# Cubic constants from rotational invariance: an origin shift that fails

## System and conventions

The model system is a free, bent Si–O–Si unit, a three-atom stand-in for a bridge in a gate oxide. The atoms are labelled O, 1 and 2. The unit lies in the $xy$ plane, with reference positions

$$\mathbf R(O)=(0,0),\quad \mathbf R(1)=(p,q),\quad \mathbf R(2)=(-p,q),\qquad p=b\sigma,\; q=b\kappa,$$

where $\sigma=\sin(\theta_0/2)$ and $\kappa=\cos(\theta_0/2)$. The valence force field is

$$V=\tfrac12K_r\left[(r_1-b)^2+(r_2-b)^2\right]+\tfrac12K_\theta(\theta-\theta_0)^2 ,$$

with $r_1,r_2$ the Si–O distances and $\theta$ the angle at O. Its parameters are assumed: $b$ = 1.6 Å, $\theta_0$ = 140°, $K_r$ = 30 eV/Å² and $K_\theta$ = 2 eV/rad². The masses are $m_O$ = 15.999 amu and $m_{Si}$ = 28.085 amu, with $M=m_O+2m_{Si}$.

Force constants are plain derivatives of $V$ at the reference positions, without factorials:

$$\Phi_{ab}(ij)=\frac{\partial^2V}{\partial r_a(i)\,\partial r_b(j)},\qquad \Phi_{abc}(ijk)=\frac{\partial^3V}{\partial r_a(i)\,\partial r_b(j)\,\partial r_c(k)} .$$

The task is to find $G=\Phi_{xyx}(OO1)$ from the harmonic constants and $H=\Phi_{xyy}(OO1)$. The mirror $x\to-x$ gives $\Phi_{xyx}(OO2)=G$ and $\Phi_{xyy}(OO2)=-H$.

At the reference positions each valence coordinate $s$ with constant $K_s$ contributes $K_s s_as_b$ to a harmonic constant and $K_s(s_{ab}s_c+s_{ac}s_b+s_{bc}s_a)$ to a cubic one, where subscripts on $s$ denote derivatives. Summing over $r_1$, $r_2$ and $\theta$ gives

$$\Phi_{xx}(OO)=2K_r\sigma^2,\qquad \Phi_{yy}(OO)=2K_r\kappa^2+\frac{4K_\theta\sigma^2}{b^2},$$

$$H=\frac{K_r}{b}\left(\sigma^3-2\sigma\kappa^2\right)+\frac{2K_\theta\sigma}{b^3}\left(\kappa^2-\sigma^2\right).$$

The values are 53.0 eV/Å², 9.78 eV/Å² and 10.7 eV/Å³, in this order.

## Wrong attempt

**This attempt is wrong, and so is its result $G'$.**

**W1.** Rotational invariance requires that

$$T_{cd}=\sum_k\Phi_{abc}(ijk)R_d(k)+\delta_{ad}\Phi_{cb}(ij)+\delta_{bd}\Phi_{ac}(ij)$$

be symmetric in $c$ and $d$. Take $i=j=O$, $a=x$, $b=y$ and compare $T_{xy}$ with $T_{yx}$. Since O sits at the origin, the term $k=O$ is zero and the sum runs over the two Si atoms:

$$2qG-2pH+\Phi_{xx}(OO)-\Phi_{yy}(OO)=0 .$$

**W2.** The energy is invariant under rotation about any point, so the origin may be moved to the centre of mass, at height $y_C=2m_{Si}q/M$. The Si atoms then have height $q-y_C=q\,m_O/M$, and W1 becomes

$$2(q-y_C)G'-2pH+\Phi_{xx}(OO)-\Phi_{yy}(OO)=0 .$$

**W3.** Hence

$$G'=\frac{M}{m_O}\,\frac{\Phi_{yy}(OO)-\Phi_{xx}(OO)+2pH}{2q},$$

which is −45.0 eV/Å³.

## Symptom

$G'$ contains the masses. $V$ contains none, so none of its derivatives can.

A second choice of origin makes the conflict plain. At the midpoint between the Si atoms their height is zero, and the reasoning of W2 removes $G'$ from the equation. What remains is the demand $2pH=\Phi_{xx}(OO)-\Phi_{yy}(OO)$. Its left side is 32.3 eV/Å² and its right side is 43.2 eV/Å².

## Faulty line

The faulty line is W2. It shifts the origin in a sum from which $k=O$ has been dropped. That term was zero in W1 because $\mathbf R(O)=0$, not because $\Phi_{xyx}(OOO)$ vanishes. Once the origin moves, O has height $-y_C$ and its term returns. Origin independence belongs to the sum over all atoms, and it rests on the translational sum rule.

## Mended derivation

**Translation.** Moving all atoms by the same vector leaves $V$ unchanged at every configuration. The first-order condition is $\sum_k\partial V/\partial r_c(k)=0$, and two further derivatives give

$$\sum_k\Phi_{abc}(ijk)=0 .$$

For the present unit this fixes the self-term: $\Phi_{xyx}(OOO)=-2G$.

**Rotation.** Let $r_c(k)\to r_c(k)+\varepsilon\sum_dA_{cd}r_d(k)$ with $A$ antisymmetric. To first order in $\varepsilon$, invariance of $V$ at every configuration means

$$\sum_{k,c,d}\frac{\partial V}{\partial r_c(k)}A_{cd}\,r_d(k)=0 .$$

Differentiate with respect to $r_a(i)$ and $r_b(j)$. When both derivatives act on $V$, the cubic term appears. When one of them acts on $r_d(k)$, it leaves a harmonic constant and a Kronecker delta. At the reference positions the result is $\sum_{cd}A_{cd}T_{cd}=0$, with $T_{cd}$ as in W1 and the sum over all $k$. Since $A$ is an arbitrary antisymmetric matrix, $T_{cd}=T_{dc}$.

With $n$ derivatives the same product rule ties order $n+1$ to order $n$:

$$\sum_k\Phi_{a_1\ldots a_nc}(i_1\ldots i_nk)R_d(k)+\sum_{m=1}^{n}\delta_{a_md}\,\Phi_{a_1\ldots c\ldots a_n}(i_1\ldots i_n)$$

is symmetric in $c$ and $d$, where $c$ replaces $a_m$ in the last factor.

**Origin.** Measuring positions from a point $\mathbf s$ changes $T_{cd}$ by $-s_dX_c$, with $X_c=\sum_k\Phi_{abc}(ijk)$. Symmetry survives for every $\mathbf s$ if and only if $s_dX_c=s_cX_d$ for every $\mathbf s$. Choosing $\mathbf s$ perpendicular to $\mathbf X$ and nonzero shows that this forces $\mathbf X=0$, which is the translational sum rule.

**Centre of mass, done correctly.** With the self-term restored,

$$2(q-y_C)G+(-y_C)(-2G)-2pH+\Phi_{xx}(OO)-\Phi_{yy}(OO)=0 .$$

The terms in $y_C$ cancel, the masses disappear, and W1 is recovered:

$$G=\frac{\Phi_{yy}(OO)-\Phi_{xx}(OO)+2pH}{2q}
=\frac{K_r}{b}\left(\kappa^3-2\kappa\sigma^2\right)+\frac{4K_\theta\sigma^2\kappa}{b^3}.$$

The second form follows on inserting the constants of the force field and using $\sigma^2+\kappa^2=1$. The value is −9.99 eV/Å³.

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| $\Phi_{xyx}(OO1)$ in eV/Å³ | −45.0 | −9.99 |
| $d\Phi_{xy}(OO)/d\varphi$ in eV/Å² | 81.6 | 43.2 |

The ratio $G'/G=M/m_O$ is 4.51. It comes from moving the origin while omitting the self-term.

The two curves meet only where the origin lies at O; as it moves up towards the Si atoms, the wrong one falls ever more steeply while the mended one stays level. Plotted is the value of $\Phi_{xyx}(OO1)$ inferred from the rotation condition against the height $s_y$ of the origin above O, without and with the self-term, for fixed $b$ = 1.6 Å, $\theta_0$ = 140°, $K_r$ = 30 eV/Å² and $K_\theta$ = 2 eV/rad². The vertical line marks the centre of mass, where the wrong curve gives $G'$.

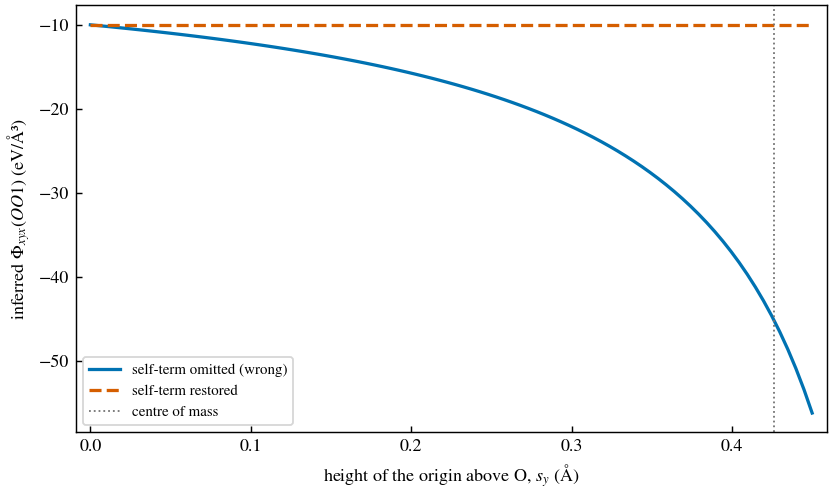

The second row shows what the error does to a rigid rotation of the unit by a small angle $\varphi$ (in radians, counterclockwise) about O. The Si atoms move by $\delta x=-\varphi y$ and $\delta y=\varphi x$, so the cubic constants predict

$$\frac{d\Phi_{xy}(OO)}{d\varphi}=-2qG+2pH .$$

Rotating the harmonic matrix as a tensor gives $\Phi_{xx}(OO)-\Phi_{yy}(OO)$ for the same slope. The mended $G$ reproduces this. With $G'$ the predicted slope is 1.89 times the correct one, so the wrong cubic constant makes the predicted harmonic constants of a slightly rotated unit disagree with the tensor-rotated constants of the original unit.